# Permutational projection of correlated Gaussians and its factorial cost

## Premises

I want the Hamiltonian and overlap matrices of $K$ antisymmetrised explicitly correlated Gaussians for $N$ electrons, and the number of integrals needed to build them. I use atomic units, with lengths in bohr and energies in hartree, and start from four premises.

**Hamiltonian.** The nucleus is a point charge $Z$ fixed at the origin, and the Hamiltonian is nonrelativistic and spin-free:

$$
\hat H=-\frac12\sum_{i=1}^N\nabla_i^2-\sum_{i=1}^N\frac{Z}{r_i}+\sum_{i<j}\frac1{r_{ij}},\qquad r_{ij}=|\mathbf r_i-\mathbf r_j|. \tag{1}
$$

**Spatial functions.** Each primitive function is a Gaussian

$$
\phi_A(\mathbf r)=\exp\Big(-\sum_{i,j}A_{ij}\,\mathbf r_i\cdot\mathbf r_j\Big)=\exp(-\mathbf r^{T}A\,\mathbf r), \tag{2}
$$

with $A$ a real, symmetric, positive definite $N\times N$ matrix. Here $\mathbf r$ is the column of the $N$ position vectors, and matrices act on the electron labels, leaving the Cartesian components alone. The basis is specified by $A_1,\dots,A_K$, and I write $\phi_k$ for $\phi_{A_k}$.

**Spin function.** One real, normalised function $\chi(\sigma_1,\dots,\sigma_N)$ of the spin coordinates, an eigenfunction of $\hat S^2$ and $\hat S_z$, multiplies every $\phi_k$.

**Pauli principle.** An admissible wavefunction changes sign when the space and spin coordinates of two electrons are exchanged together.

The Gaussians are smooth and decay together with their derivatives, and the Coulomb singularities are locally square integrable in three dimensions. Hence $\hat H\phi_A$ is square integrable, integration by parts leaves no boundary terms, and $\hat H$ is Hermitian between these functions.

## Step 1. A permutation maps a Gaussian to a Gaussian

Let $p$ be a permutation of the labels $1,\dots,N$, and let $x_i=(\mathbf r_i,\sigma_i)$. I define its operator by

$$
(\hat Pf)(x_1,\dots,x_N)=f(x_{p(1)},\dots,x_{p(N)}).
$$

It is the product of a spatial permutation and a spin permutation. I use the same symbol for each factor when it acts on a function of space alone or of spin alone. Applying the definition twice shows that $\hat P\hat Q$ is the operator of the composition $p\circ q$. Relabelling the integration and summation variables leaves a scalar product unchanged, so $\hat P$ is unitary: $\hat P^\dagger=\hat P^{-1}$.

To $p$ I also assign the orthogonal matrix $P_{ij}=\delta_{j,p(i)}$, for which $(P\mathbf r)_i=\mathbf r_{p(i)}$ and $\det P=\operatorname{sgn}P$. Then

$$
(\hat P\phi_A)(\mathbf r)=\phi_A(P\mathbf r)=\exp\big(-\mathbf r^TP^TAP\,\mathbf r\big),
\qquad\text{so}\qquad \hat P\phi_A=\phi_{P^TAP}. \tag{3}
$$

The new matrix is symmetric and has the eigenvalues of $A$, so it is positive definite and the family (2) is closed under permutations. Its entries are

$$
(P^TAP)_{ij}=A_{p^{-1}(i),\,p^{-1}(j)},
$$

so forming it amounts to reordering entries. I label a permutation by the string $p(1)p(2)\dots p(N)$. For example, $231$ turns the diagonal $(A_{11},A_{22},A_{33})$ into $(A_{33},A_{11},A_{22})$.

## Step 2. Three properties of the antisymmetriser

I define

$$
\hat{\mathcal A}=\frac1{N!}\sum_P\operatorname{sgn}(P)\,\hat P .
$$

*It is Hermitian.* Taking the adjoint replaces each $\hat P$ by $\hat P^{-1}$. A permutation and its inverse have the same sign, and inversion maps the group one-to-one onto itself. The sum is therefore unchanged: $\hat{\mathcal A}^\dagger=\hat{\mathcal A}$.

*It is idempotent.* For fixed $\hat Q$, the product $\hat R=\hat Q\hat P$ runs once through the group as $\hat P$ does, and $\operatorname{sgn}P=\operatorname{sgn}Q\,\operatorname{sgn}R$. Thus

$$
\hat Q\hat{\mathcal A}=\operatorname{sgn}(Q)\,\hat{\mathcal A}. \tag{4}
$$

Multiplying by $\operatorname{sgn}(Q)/N!$ and summing over the $N!$ choices of $Q$ gives $\hat{\mathcal A}^2=\hat{\mathcal A}$. With $Q$ a transposition, (4) also shows that every function $\hat{\mathcal A}f$ obeys the Pauli principle.

*It commutes with the Hamiltonian.* A relabelling of the electrons reorders the terms within each of the three sums in (1). Hence $\hat P\hat H=\hat H\hat P$ for every $P$, and $\hat{\mathcal A}\hat H=\hat H\hat{\mathcal A}$.

The last argument applies equally to the total spin, the total orbital angular momentum and spatial inversion, since each treats all electrons alike. The function (2) depends on the positions through the products $\mathbf r_i\cdot\mathbf r_j$, which are unchanged by a common rotation or inversion. A nonzero projection of $\phi_k\chi$ therefore has $L=0$, even parity and the spin quantum numbers of $\chi$.

## Step 3. The double sum collapses

I take as basis functions

$$
\Phi_k=\sqrt{N!}\;\hat{\mathcal A}(\phi_k\chi)=\frac1{\sqrt{N!}}\sum_P\operatorname{sgn}(P)\,(\hat P\phi_k)(\hat P\chi). \tag{5}
$$

The prefactor is a convention that keeps factorials out of the final formula; it does not make $\Phi_k$ normalised. Because $\hat H$ is spin-free, each term of $H_{kl}=\langle\Phi_k|\hat H|\Phi_l\rangle$ factorises into a spin overlap and a spatial integral. Direct substitution gives $(N!)^2$ terms:

$$
H_{kl}=\frac1{N!}\sum_{P,Q}\operatorname{sgn}(P)\operatorname{sgn}(Q)\,\langle\hat P\chi|\hat Q\chi\rangle\,\langle\hat P\phi_k|\hat H|\hat Q\phi_l\rangle . \tag{6}
$$

Instead of expanding both sides, I use Hermiticity, commutation and idempotence, in that order:

$$
\hat{\mathcal A}^\dagger\hat H\hat{\mathcal A}=\hat{\mathcal A}\hat H\hat{\mathcal A}=\hat H\hat{\mathcal A}^2=\hat H\hat{\mathcal A}.
$$

It follows that $H_{kl}=N!\,\langle\phi_k\chi|\hat H\hat{\mathcal A}|\phi_l\chi\rangle$. The factor $N!$ cancels the $1/N!$ in the remaining antisymmetriser, and separating space from spin leaves

$$
\boxed{\;H_{kl}=\sum_Pc_P\,\langle\phi_k|\hat H|\hat P\phi_l\rangle,\qquad c_P=\operatorname{sgn}(P)\,\langle\chi|\hat P\chi\rangle\;} \tag{7}
$$

This is one sum of $N!$ terms. I can see the same reduction term by term in (6). By unitarity and commutation, the summand depends on $P$ and $Q$ through $\hat R=\hat P^{-1}\hat Q$ alone. Each $\hat R$ arises from $N!$ pairs, and this multiplicity cancels the prefactor.

The derivation holds for any spin-free operator that commutes with all permutations. In particular it holds for the kinetic energy by itself, and for the unit operator, which gives the overlap $S_{kl}=\langle\Phi_k|\Phi_l\rangle$ with the same coefficients.

Since all functions are real, unitarity and the Hermiticity of $\hat H$ give

$$
c_{P^{-1}}=c_P,\qquad \langle\phi_k|\hat H|\hat P\phi_l\rangle=\langle\phi_l|\hat H|\hat P^{-1}\phi_k\rangle . \tag{8}
$$

Summing over $P$ then shows that $H_{kl}=H_{lk}$, and likewise $S_{kl}=S_{lk}$, although (7) permutes the ket and leaves the bra alone.

For linearly independent $\Phi_k$ the overlap matrix is positive definite. Making the energy of $\sum_ky_k\Phi_k$ stationary with respect to the coefficients $y_k$ gives

$$
\mathbf H\,y=E\,\mathbf S\,y. \tag{9}
$$

By the Rayleigh–Ritz theorem, the lowest root is an upper bound to the lowest energy of (1) among antisymmetric states with the spin of $\chi$, $L=0$ and even parity.

## Step 4. The primitive integrals

By (3), every term of (7) is an integral between two Gaussians, with matrices $A=A_k$ and $B=P^TA_lP$. I put $C=A+B$, which is positive definite, and $G=C^{-1}$.

**Overlap.** The product of the two Gaussians is $\exp(-\mathbf r^TC\mathbf r)$. An orthogonal transformation that diagonalises $C$ separates its integral into $3N$ one-dimensional integrals. Each eigenvalue $\lambda$ contributes $\sqrt{\pi/\lambda}$ three times, so

$$
s(A,B)=\langle\phi_A|\phi_B\rangle=\left(\frac{\pi^N}{\det C}\right)^{3/2}. \tag{10}
$$

The normalised product $\phi_A\phi_B/s$ is a Gaussian probability distribution with zero mean and independent Cartesian directions. Along an eigenvector of $C$ its variance is $1/(2\lambda)$. Transforming back, and denoting averages by a bar, I get $\overline{r_{i\mu}r_{j\mu'}}=\tfrac12G_{ij}\delta_{\mu\mu'}$ for Cartesian components $\mu,\mu'$.

**Kinetic energy.** I integrate by parts and use $\nabla_i\phi_A=-2(A\mathbf r)_i\,\phi_A$:

$$
\frac12\sum_i\int\nabla_i\phi_A\cdot\nabla_i\phi_B\;d^{3N}r=2s\;\overline{\mathbf r^TAB\,\mathbf r}=3s\operatorname{tr}(ABG)=3s\operatorname{tr}(AGB).
$$

The last equality follows by transposing the product of the three symmetric matrices and cycling it under the trace.

**Coulomb terms.** Each distance in (1) is the length of a vector $\mathbf u=\sum_iw_i\mathbf r_i$. As a linear combination of Gaussian variables, $\mathbf u$ is itself Gaussian, with variance $\gamma/2$ per component, where $\gamma=w^TGw$. Therefore

$$
\overline{1/u}=\frac{4\pi}{(\pi\gamma)^{3/2}}\int_0^\infty u\,e^{-u^2/\gamma}\,du=\frac{2}{\sqrt{\pi\gamma}} .
$$

For $r_i$ I have $\gamma=G_{ii}$, and for $r_{ij}$ I have $\gamma=G_{ii}+G_{jj}-2G_{ij}$.

Collecting the pieces gives $\langle\phi_A|\hat H|\phi_B\rangle=s\,\varepsilon$, with

$$
\varepsilon(A,B)=3\operatorname{tr}(AGB)+\frac2{\sqrt\pi}\left[\sum_{i<j}\frac1{\sqrt{G_{ii}+G_{jj}-2G_{ij}}}-\sum_i\frac Z{\sqrt{G_{ii}}}\right]. \tag{11}
$$

Writing $s_P$ and $\varepsilon_P$ for (10) and (11) evaluated at $(A_k,P^TA_lP)$, I arrive at the working formulas

$$
S_{kl}=\sum_Pc_P\,s_P,\qquad H_{kl}=\sum_Pc_P\,s_P\,\varepsilon_P . \tag{12}
$$

## Step 5. Counting the work

By (8), there are $K(K+1)/2$ elements to compute in each matrix. Evaluating (12) term by term therefore takes

$$
M=\frac{K(K+1)}2\,N! \tag{13}
$$

primitive evaluations, each delivering one pair $(s_P,\varepsilon_P)$. The double sum (6) would take $N!$ times as many.

One evaluation needs a determinant, an inverse and a trace of matrix products, which take $O(N^3)$ operations by elimination and ordinary matrix multiplication. Once $G$ is known, each of the $N(N+1)/2$ Coulomb terms takes a fixed number of operations. The coefficients $c_P$ do not depend on $k$ or $l$, so I compute them once. Building the matrices thus costs of order $K^2N!$ primitive evaluations, or $O(K^2N!\,N^3)$ arithmetic operations. At fixed $K$, going from $N$ to $N+1$ electrons multiplies $M$ by $N+1$.

The gap between the two curves, a factor $N!$, is the work saved by collapsing the double sum (6) to the single sum (12); I plot both counts for $K$ = 2, joining integer $N$ by $N!=\Gamma(N+1)$. At $N$ = 10 the collapse reduces 4.0 × 10¹³ primitive evaluations to 1.1 × 10⁷. The lower curve still bends upward on the logarithmic axis, so the remaining cost grows faster than any exponential in $N$.

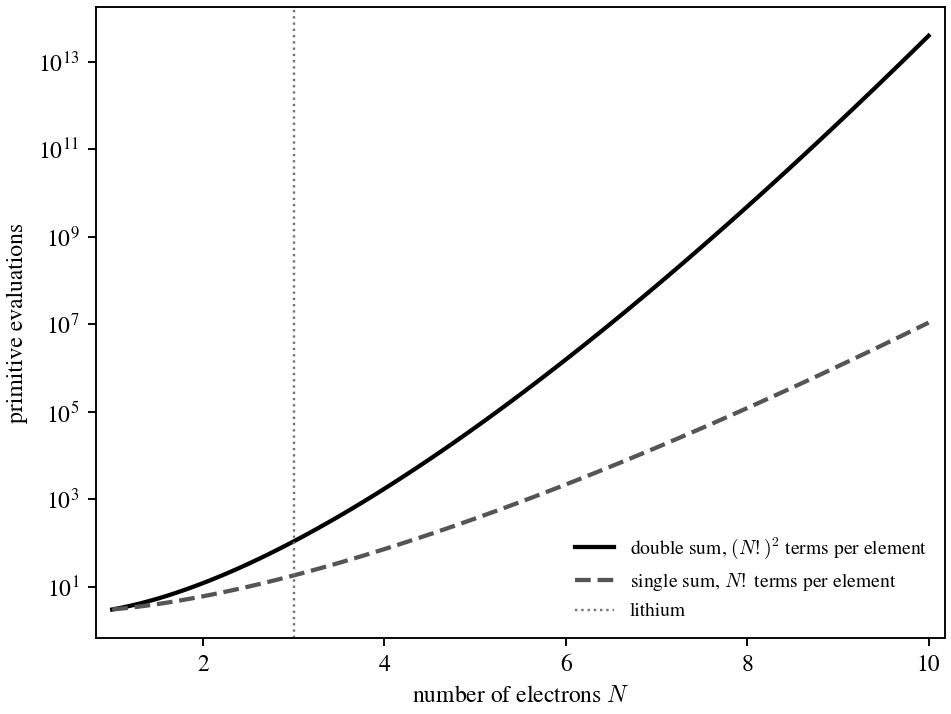

A vanishing $c_P$ would remove a term from this count, so I check whether any vanish for a paired spin function. Let $\chi$ be a product of $n=\lfloor N/2\rfloor$ singlet pairs $(\alpha\beta-\beta\alpha)/\sqrt2$, times one unpaired $\alpha$ if $N$ is odd, where $\alpha$ and $\beta$ are the orthonormal spin-up and spin-down functions. Then $\hat P\chi$ is the same product with permuted labels.

I join two labels by a link of the first kind if they are paired in $\chi$, and by a link of the second kind if they are paired in $\hat P\chi$. A label carries at most one link of each kind, so the kinds alternate along any path. The labels thus split into $\nu$ closed loops with even numbers of links and, for odd $N$, one open chain joining the two unpaired labels. A pair common to both functions counts as a loop of two links. The chain contains an odd number of labels and hence an even number of links, possibly zero.

A spin configuration contributes to $\langle\chi|\hat P\chi\rangle$ when the spins are opposite across every link and the unpaired labels carry $\alpha$. The chain admits one such configuration. Each loop admits two, which differ by the sign reversal of an even number of singlet factors and therefore contribute equally. There are then $2^\nu$ equal contributions, each of magnitude $2^{-n}$, and

$$
|c_P|=2^{\,\nu-n}\neq0. \tag{14}
$$

For these singlet and doublet spin functions, all $N!$ terms are present in (12).

## Step 6. The six coefficients for the lithium doublet

For $N=3$ I choose

$$
\chi=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2}=\frac{|2\rangle-|1\rangle}{\sqrt2},
$$

where $|m\rangle$ is the spin product with $\beta$ on electron $m$ and $\alpha$ on the other two. Its spin projection is $1/2$. The spin raising operator sends each $|m\rangle$ to $\alpha\alpha\alpha$ and so annihilates $\chi$. The total spin is therefore $1/2$, and the functions (5) have ${}^2S$ symmetry.

The definition of $\hat P$ gives $\hat P|m\rangle=|p(m)\rangle$, and hence

$$
\langle\chi|\hat P\chi\rangle=\tfrac12\left(\delta_{p(1),1}+\delta_{p(2),2}-\delta_{p(1),2}-\delta_{p(2),1}\right).
$$

| $p$ | $\operatorname{sgn}P$ | $\langle\chi\vert\hat P\chi\rangle$ | $c_P$ |
|---|---|---|---|
| $123$ | $+1$ | $1$ | $1$ |
| $213$ | $-1$ | $-1$ | $1$ |
| $321$ | $-1$ | $1/2$ | $-1/2$ |
| $132$ | $-1$ | $1/2$ | $-1/2$ |
| $231$ | $+1$ | $-1/2$ | $-1/2$ |
| $312$ | $+1$ | $-1/2$ | $-1/2$ |

The magnitudes agree with (14), with $n=1$, $\nu=1$ in the first two rows and $\nu=0$ in the other four. The coefficients sum to zero. A Gaussian with $P^TAP=A$ for all six permutations has six equal $s_P$, so its projection has zero norm and it cannot serve as a basis function.

I check the signs and the prefactor on $A=\operatorname{diag}(a,a,b)$. Let $t_{ab}=[\pi/(a+b)]^{3/2}$ be the overlap of the orbitals $e^{-ar^2}$ and $e^{-br^2}$. The first two permutations give $s_P=t_{aa}^2t_{bb}$ and the other four give $s_P=t_{aa}t_{ab}^2$, so (12) yields

$$
S_{kk}=2\,t_{aa}\left(t_{aa}t_{bb}-t_{ab}^2\right).
$$

In this case (5) is $\sqrt2$ times the Slater determinant of the spin orbitals $a\alpha$, $a\beta$, $b\alpha$. The squared norm of a Slater determinant is the determinant of its spin-orbital overlaps, here $t_{aa}(t_{aa}t_{bb}-t_{ab}^2)$, so the two routes agree.

## Numerical illustration

I take $Z$ = 3, $N$ = 3 and $K$ = 2. The two exponent matrices are assumed parameters of a model basis, not optimised, with electrons 1 and 2 compact and electron 3 diffuse. Their independent entries, in bohr$^{-2}$, are:

| Matrix | $(1,1)$ | $(2,2)$ | $(3,3)$ | $(1,2)$ | $(1,3)$ | $(2,3)$ |
|---|---|---|---|---|---|---|
| $A_1$ | 2.5 | 1.0 | 0.05 | 0.08 | 0.01 | 0.005 |
| $A_2$ | 10 | 1.6 | 0.05 | 0.1 | 0.02 | 0.01 |

Their smallest eigenvalues are 0.04994 and 0.04990 bohr$^{-2}$, so both are positive definite. Equation (13) calls for 18 primitive evaluations, against 108 with the double sum.

For the element $k=1$, $l=2$, equations (10) and (11) give the following six terms in atomic units.

| $p$ | $c_P$ | $s_P$ | $\varepsilon_P$ | $c_Ps_P\varepsilon_P$ |
|---|---|---|---|---|
| $123$ | $1$ | 29.5802 | -8.2256 | -243.314 |
| $213$ | $1$ | 18.0867 | -10.7818 | -195.008 |
| $321$ | $-1/2$ | 0.3182 | -14.9758 | 2.383 |
| $132$ | $-1/2$ | 1.7169 | -10.1445 | 8.709 |
| $231$ | $-1/2$ | 0.5492 | -13.8842 | 3.813 |
| $312$ | $-1/2$ | 0.6087 | -13.8065 | 4.202 |

The last two permutations are inverses of each other. By (8) their terms coincide for $k=l$, but in this off-diagonal element they differ. Summing these rows, and treating the diagonal elements in the same way, I obtain:

| $kl$ | $S_{kl}$ | $H_{kl}$ |
|---|---|---|
| $11$ | 287.024 | -1848.298 |
| $12$ | 46.070 | -419.215 |
| $22$ | 13.918 | -64.661 |

As a check on the collapse, I evaluate the overlap and the kinetic energy from the full double sum (6), with its 36 terms. It gives $S_{12}$ = 46.070, as in the table. For the kinetic part of $H_{12}$ it gives 330.250, and the six-term sum gives 330.250.

For two functions, (9) reduces to $E^2\det\mathbf S-\tau E+\det\mathbf H=0$, with $\tau=H_{11}S_{22}+H_{22}S_{11}-2H_{12}S_{12}$. Here $\det\mathbf S>0$, so the projected functions are independent and the lower root is

$$
E=\frac{\tau-\sqrt{\tau^2-4\det\mathbf S\,\det\mathbf H}}{2\det\mathbf S}.
$$

Taken singly, the two functions give $H_{11}/S_{11}$ = -6.4395 hartree and $H_{22}/S_{22}$ = -4.6458 hartree. Together they give $E$ = -7.1952 hartree, which lies below both. This is the energy of the assumed two-function basis, and by (9) it is an upper bound to the lowest ${}^2S$ energy of the lithium Hamiltonian (1).